\section*{Vertical connections between two tiers from Rent's rule}

\textbf{Student:} Rent's rule counts the wires that leave a block. The wires between two stacked tiers stay inside the circuit, so I do not see how the rule can count them, let alone set a bonding pitch.

\textbf{Lecturer:} A wire between the tiers lies inside the whole circuit, but it leaves each of the two halves. Comparing the terminal counts of the halves with the terminal count of the whole therefore isolates those wires. Four premises turn this comparison into a count and then into a pitch.

\subsection*{Premises}

\textbf{Lecturer:} \emph{P1 (nets).} The circuit has $G$ gates, with $G$ even. Every signal pin of a gate belongs to one net, and every net has two ends. An internal net joins pins of two different gates, and an external net joins one gate pin to a pad outside the circuit. A block is a set of gates, and a terminal of a block is a net with one end on a gate of that block and the other end elsewhere. We write $T(A)$ for the number of terminals of block $A$.

\emph{P2 (Rent's rule).} The circuit is divided into two blocks with equal numbers of gates, each of these is divided in the same way, and so on for as long as the gate count is even. Level $0$ is the whole circuit, and level $j$ consists of $2^j$ blocks of $g=G/2^j$ gates. At every level, including level $0$, the mean terminal count of the blocks is
\begin{equation}
\overline{T}(g)=k\,g^{p},
\label{eq:rent}
\end{equation}
with the same constants $k>0$ and $p\ge 0$. The counts in this law are treated as real numbers.

\emph{P3 (tiers).} The two blocks of level $1$ are placed on the two tiers, and no gate is added or duplicated. Each net that joins gates on different tiers takes one vertical connection of its own, such as a pair of bonded pads or a through-silicon via. Each tier reaches its external pads without crossing the interface between the tiers.

\emph{P4 (grid).} The tiers share a footprint of area $S$, which is the area of one tier. Connection sites lie on a square grid of pitch $a$. Each site owns a square cell of side $a$ that lies within the footprint, and each site carries at most one connection.

\textbf{Student:} Why the hierarchy in P2? I would rather say that any set of $g$ gates has $kg^p$ terminals.

\textbf{Lecturer:} That stronger statement contradicts itself for $p<1$ as soon as two gates share no net. Each of the two would have $k$ terminals, so the pair would have $2k$, whereas the law would demand $2^pk$. We therefore attach the law to a specified family of blocks, and P3 takes the tiers from that family.

\subsection*{Counting the cut}

\textbf{Lecturer:} Call the two halves $A$ and $B$, and the whole circuit $C$. By P1 a net falls into one of five classes: both ends in $A$; both ends in $B$; one end in each half; one end in $A$ and one on a pad; one end in $B$ and one on a pad. Let $X$ be the number of nets with one end in each half, and let $E_A$ and $E_B$ be the numbers in the last two classes. By P3, $X$ is the number of vertical connections.

A net with both ends in the same half is a terminal of none of the three blocks. A net between the halves is a terminal of $A$ and of $B$, but not of $C$. An external net is a terminal of its own half and of $C$. Hence
\begin{equation}
T(A)=X+E_A,\qquad T(B)=X+E_B,\qquad T(C)=E_A+E_B.
\label{eq:classes}
\end{equation}
Adding the first two relations and subtracting the third removes the external nets:
\begin{equation}
X=\tfrac12\left[T(A)+T(B)-T(C)\right].
\label{eq:cut}
\end{equation}

\textbf{Student:} I distrust the factor $\tfrac12$. Cutting the circuit creates $T(A)+T(B)-T(C)$ new terminals, and each of them needs a landing place.

\textbf{Lecturer:} Each needs a landing place on its own tier, but the two ends of one cut net face each other across the interface and form a single connection. There are $2X$ landing places, $X$ on each tier, and they occupy $X$ sites of the common grid. Counting $2X$ connections against the area of one tier would count every net twice.

\textbf{Student:} Then where did you need nets with two ends?

\textbf{Lecturer:} In the list of five classes. Consider a net with three ends, one in $A$, one in $B$ and one on a pad. It adds one to each of $T(A)$, $T(B)$ and $T(C)$, so it adds $\tfrac12$ to the right side of Eq.~\eqref{eq:cut}, although it needs one whole connection. P1 excludes such a net, and under P1 the identity holds for any netlist, whether or not that netlist obeys Rent's rule.

\subsection*{Inserting Rent's rule}

\textbf{Lecturer:} Level $0$ has one block, and level $1$ has two blocks whose counts add up to twice their mean. Equation~\eqref{eq:rent} therefore gives
\begin{equation}
T(C)=kG^p,\qquad
T(A)+T(B)=2k\left(\frac{G}{2}\right)^{p}=2^{1-p}\,kG^p.
\label{eq:levels}
\end{equation}
Substituting both into Eq.~\eqref{eq:cut} and taking out the common factor $kG^p$ yields the vertical connection count,
\begin{equation}
X=\tfrac12\,kG^p\left(2^{1-p}-1\right).
\label{eq:X}
\end{equation}
The two halves need not have equal terminal counts for this, because their sum is what enters.

\textbf{Student:} Your bracket vanishes at $p=1$ and turns negative beyond it. A larger exponent means more terminals, so how can the cut disappear?

\textbf{Lecturer:} At $p=1$ the halves together have $kG$ terminals, and so has the whole. Every terminal of a half is then an external net, which leaves none to join the halves. For $p>1$ the whole would have more terminals than both halves together, and Eq.~\eqref{eq:classes} forbids that because $X\ge0$. Thus P1 and P2 imply $p\le1$, and from here on we take $0\le p<1$, so that $X>0$.

At the other end of the range, take a chain of gates, each joined to its neighbours, with the two end gates joined to pads. Every contiguous segment has two terminals, so $k=2$ and $p=0$. Equation~\eqref{eq:X} gives $X=1$, which is the single net cut at the middle of the chain.

\textbf{Student:} In general, though, your $X$ is not an integer, and a netlist has a whole number of nets.

\textbf{Lecturer:} Equation~\eqref{eq:cut} tells us what a departure from the law does. Suppose the count of the whole exceeds its Rent value by $\delta_0$ and the mean count of the halves exceeds its Rent value by $\delta_1$. The identity is linear in the counts, so the number of cut nets becomes
\begin{equation}
X_{\mathrm{cut}}=\tfrac12\,kG^p\left(2^{1-p}-1\right)+\delta_1-\tfrac12\,\delta_0.
\label{eq:delta}
\end{equation}
If the departures come from rounding, with $|\delta_0|\le\tfrac12$ and $|\delta_1|\le\tfrac12$, the cut differs from Eq.~\eqref{eq:X} by at most $\tfrac34$ of a connection.

\subsection*{A check on a mesh}

\textbf{Student:} I have a counterexample that rounding cannot explain. Take a square mesh of gates with four pins each, join nearest neighbours, and send the pins on the boundary to pads. A square block of $g$ gates has $4\sqrt g$ terminals, so $k=4$ and $p=\tfrac12$. A cut down the middle severs $\sqrt G$ nets, but your formula gives $2(\sqrt2-1)\sqrt G$, which is smaller.

\textbf{Lecturer:} The halves of your square are not squares. A rectangular block of $u$ rows and $v$ columns has one terminal at each end of every row and every column, so
\begin{equation}
g=uv,\qquad T=2(u+v).
\label{eq:mesh}
\end{equation}
Each of your halves has $u=\sqrt G$ and $v=\tfrac12\sqrt G$, and hence $3\sqrt G$ terminals. The law with $k=4$ assigns it $4\sqrt{G/2}=2\sqrt2\,\sqrt G$, so your mesh violates P2 at level $1$, with $\delta_1=(3-2\sqrt2)\sqrt G$ and $\delta_0=0$. Equation~\eqref{eq:delta} then gives
\begin{equation}
X_{\mathrm{cut}}=\left[2(\sqrt2-1)+3-2\sqrt2\right]\sqrt G=\sqrt G,
\end{equation}
which is your direct count.

\textbf{Student:} Then show me a mesh that satisfies P2, and count its cut without using the formula.

\textbf{Lecturer:} Treat the side lengths as real numbers, as P2 treats the counts, and choose $v=\sqrt2\,u$. Halving the long side produces two rectangles with sides $u$ and $u/\sqrt2$, whose ratio is again $\sqrt2$. The shape thus repeats at every level. Eliminating $u$ between $g=\sqrt2\,u^2$ and $T=2(1+\sqrt2)u$ gives
\begin{equation}
T=\frac{2(1+\sqrt2)}{2^{1/4}}\;g^{1/2},
\end{equation}
which is Rent's rule with $p=\tfrac12$ and the same coefficient at every level. The first cut severs one net in each of the $u$ rows, so the direct count is $u$. With $kG^p=2(1+\sqrt2)u$, Eq.~\eqref{eq:X} gives
\begin{equation}
X=(1+\sqrt2)(\sqrt2-1)\,u=u,
\end{equation}
in agreement.

\subsection*{The nets that are not cut}

\textbf{Student:} The circuit has a number of pins proportional to $G$, yet your cut grows as $G^p$. I suspect that the counting has lost most of the nets.

\textbf{Lecturer:} They lie at deeper levels, and we can add them up. Define $r=2^{1-p}$, so that $1<r\le2$. The terminal counts of all the blocks of level $j$ sum to
\begin{equation}
\Theta_j=2^j\,k\left(\frac{G}{2^j}\right)^{p}=kG^p\,r^{\,j}.
\label{eq:theta}
\end{equation}
Call the two halves of one parent block siblings, and let $N_j$ be the number of nets that join siblings at level $j$. The argument for Eq.~\eqref{eq:cut} applies to any parent, with the gates outside that parent playing the part of the pads. Summing that identity over the $2^{j-1}$ parents gives
\begin{equation}
N_j=\tfrac12\left(\Theta_j-\Theta_{j-1}\right)
=\tfrac12\,kG^p\,r^{\,j-1}(r-1)=X\,r^{\,j-1}.
\label{eq:Nj}
\end{equation}
A net between two different blocks of level $m$ joins siblings at one level $j\le m$, namely the first level at which its ends are separated. The number of such nets is therefore the telescoping sum
\begin{equation}
\sum_{j=1}^{m}N_j=\tfrac12\left(\Theta_m-\Theta_0\right)
=\tfrac12\,kG^p\left(r^{\,m}-1\right).
\label{eq:sum}
\end{equation}
Now let $G=2^n$, so that level $n$ consists of single gates. Then $r^n=G^{1-p}$, and the sum up to $m=n$ counts all the internal nets:
\begin{equation}
N_{\mathrm{int}}=\tfrac12\,k\left(G-G^p\right).
\label{eq:Nint}
\end{equation}

\textbf{Student:} I can test that by counting pins. At $g=1$ the law says that $k$ is the mean number of pins per gate, so there are $kG$ pins. The external nets take $kG^p$ of them and each internal net takes two, which gives $kG=2N_{\mathrm{int}}+kG^p$. That is Eq.~\eqref{eq:Nint}, so no net is missing. But now I doubt that Eq.~\eqref{eq:X} holds for every equal division of the gates between the tiers.

\textbf{Lecturer:} It holds for the division specified in P3, and Eq.~\eqref{eq:Nj} shows that other equal divisions can cost more. Choose a level $m$, keep each of its blocks intact, and put the two members of every sibling pair on opposite tiers. Each tier again holds $G/2$ gates. All the $N_m$ nets between siblings now cross the interface, no net inside a block of level $m$ crosses it, and a net first separated at an earlier level crosses if its two blocks land on different tiers. The number $V_m$ of vertical connections thus satisfies
\begin{equation}
X\,r^{\,m-1}\;\le\;V_m\;\le\;X\,\frac{r^{\,m}-1}{r-1},
\label{eq:Vm}
\end{equation}
where the upper bound is Eq.~\eqref{eq:sum} rewritten with $\tfrac12kG^p=X/(r-1)$. For $m=1$ both bounds equal $X$. For $m\ge2$ the lower bound exceeds $X$, because $r>1$.

\subsection*{Pads on one side of the stack}

\textbf{Student:} I also object to the last sentence of P3. Suppose all the external pads are on the side of tier $A$. The external nets of tier $B$ then have to pass through the interface too.

\textbf{Lecturer:} Replace that sentence by your condition, and give each of those nets a connection of its own. The count rises by $E_B$, and Eq.~\eqref{eq:classes} identifies the total as the terminal count of $B$. If we add the premise that the two halves have equal terminal counts, then
\begin{equation}
X'=X+E_B=T(B)=k\left(\frac G2\right)^{p}.
\label{eq:Xprime}
\end{equation}
Since $k(G/2)^p=\tfrac12kG^p\,r$, division by Eq.~\eqref{eq:X} gives
\begin{equation}
\frac{X'}{X}=\frac{r}{r-1}.
\label{eq:ratio}
\end{equation}
This ratio is independent of $G$ and $k$, and at $p=\tfrac12$ it equals $2+\sqrt2$.

\subsection*{From the count to the pitch}

\textbf{Lecturer:} Return to P3 as first stated, and let the grid have $M$ sites. By P4 their cells do not overlap and lie within the footprint, so $Ma^2\le S$. Each of the $X$ connections needs a site of its own, so $M\ge X$. Together these give $Xa^2\le S$, or
\begin{equation}
a\;\le\;a_{\max}=\sqrt{\frac SX}
=\sqrt{\frac{2S}{kG^p\left(2^{1-p}-1\right)}}.
\label{eq:pitch}
\end{equation}
The same argument applies to any other demand for sites. We replace $X$ by $X'$ when the pads are on one side, by $V_m$ when the tiers are interleaved at level $m$, or by $X+Z$ when $Z$ further sites are reserved for the power supply.

\textbf{Student:} You have proved that a coarser pitch fails. You have not proved that $a_{\max}$ works, because the cells may not fit against the edges of the tier.

\textbf{Lecturer:} Equation~\eqref{eq:pitch} is a necessary condition, and a sufficient condition for the number of sites requires the shape of the footprint. Take a square of side $\sqrt S$, with the grid parallel to its edges and starting at a corner. It holds $\lfloor\sqrt S/a\rfloor^2$ cells, where $\lfloor\cdot\rfloor$ rounds down and $\lceil\cdot\rceil$ will denote rounding up. This number reaches $X$ if and only if the integer $\lfloor\sqrt S/a\rfloor$ reaches $\lceil\sqrt X\rceil$, which is equivalent to
\begin{equation}
a\;\le\;a_{\mathrm{sq}}=\frac{\sqrt S}{\lceil\sqrt X\,\rceil}.
\label{eq:square}
\end{equation}
From $\sqrt X\le\lceil\sqrt X\rceil<\sqrt X+1$ we obtain
\begin{equation}
1-\frac{1}{\sqrt X+1}\;<\;\frac{a_{\mathrm{sq}}}{a_{\max}}\;\le\;1.
\label{eq:edge}
\end{equation}
The edges of a square tier therefore lower the admissible pitch by a fraction smaller than $1/(\sqrt X+1)$.

\textbf{Student:} Since $X$ grows with $G$ for $p>0$, I conclude that a larger circuit forces a finer pitch.

\textbf{Lecturer:} That follows at fixed $S$, $k$ and $p>0$. Suppose instead that each gate occupies a fixed area $s$, including its share of the wiring, so that $S=sG/2$. Equation~\eqref{eq:pitch} becomes
\begin{equation}
a_{\max}=\sqrt{\frac{s}{k\left(2^{1-p}-1\right)}}\;G^{(1-p)/2}.
\label{eq:scaling}
\end{equation}
The area grows as $G$ and the cut as $G^p$, so for $p<1$ the admissible pitch increases with the size of the circuit. At $p=\tfrac12$ it takes sixteen times as many gates to double it.

\subsection*{A parallel accelerator}

\textbf{Lecturer:} Take a model parallel accelerator that obeys P1 to P4, with $G=10^{9}$ gates and $p=0.5$. Assume $k=4$ pins per gate and an area $s=0.2\,\mu\mathrm{m}^2$ per gate, on square tiers; the results that follow belong to this model. Each tier has the area $S=100\,\mathrm{mm}^2$ and the side $10\,\mathrm{mm}$.

With counts rounded to the nearest integer, the whole circuit has $126491$ terminals, and each half has on average $89443$. Equation~\eqref{eq:X} gives
\begin{equation}
X=\tfrac12\,k\sqrt G\left(\sqrt2-1\right)\approx 26197
\end{equation}
vertical connections, and Eq.~\eqref{eq:pitch} gives
\begin{equation}
a\le a_{\max}= 61.78\,\mu\mathrm{m}.
\end{equation}
The smallest square array that holds these connections has $162$ sites along each edge, and Eq.~\eqref{eq:square} gives it the pitch $a_{\mathrm{sq}}=61.73\,\mu\mathrm{m}$.

\textbf{Student:} Then assume a bonding pitch of $40\,\mu\mathrm{m}$. It provides $250$ sites along each edge and $62500$ in all, of which the cut uses $42$ percent. Does that margin survive my two objections?

\textbf{Lecturer:} It survives neither. With all the pads on one side and equal terminal counts in the halves, Eq.~\eqref{eq:Xprime} requires $X'\approx 89443$ connections, so the pitch must be at most $33.4\,\mu\mathrm{m}$. With the pads as in P3 but the tiers interleaved at level $m=9$, in blocks of $1.95 \times 10^{6}$ gates, Eq.~\eqref{eq:Vm} requires at least $419155$ connections, so the pitch must be at most $15.4\,\mu\mathrm{m}$. Both counts exceed your $62500$ sites. For the division at level $1$, with each tier reaching its own pads, your grid has enough sites: the model accelerator needs about $26197$ vertical connections, and its pitch limit is $61.8\,\mu\mathrm{m}$.

The upper limit on the pitch is plotted against the exponent $p$ for that division and for your two objections, at fixed $G=10^{9}$, $k=4$ and $S=100\,\mathrm{mm}^2$. All three limits fall steeply over the range shown, and at $p=0.5$ only the first lies above your pitch of $40\,\mu\mathrm{m}$. Even that margin is gone once the exponent exceeds about $0.55$.

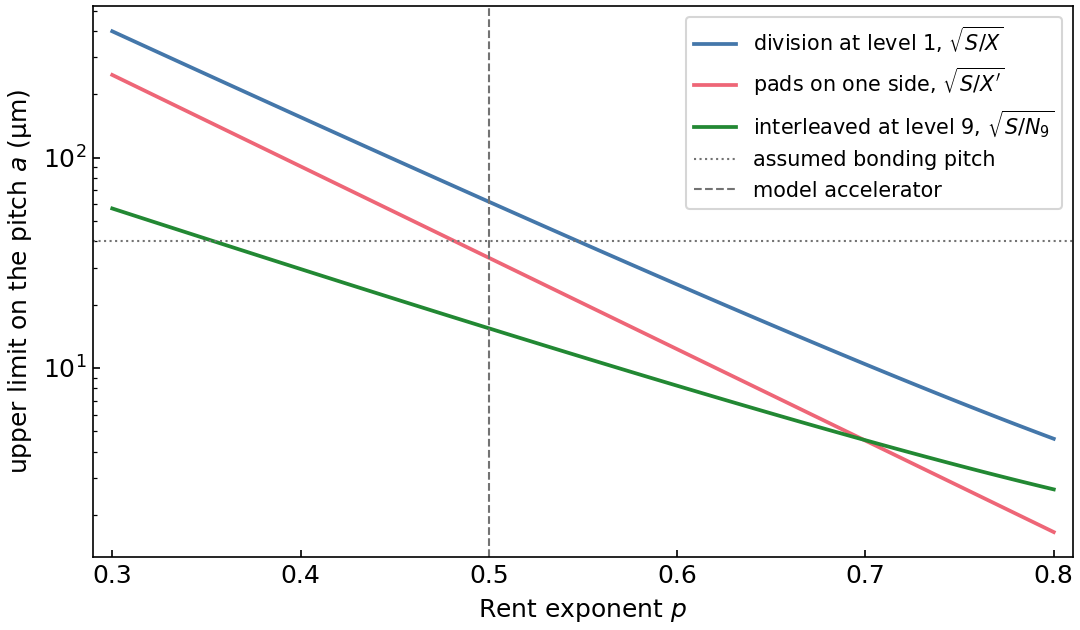

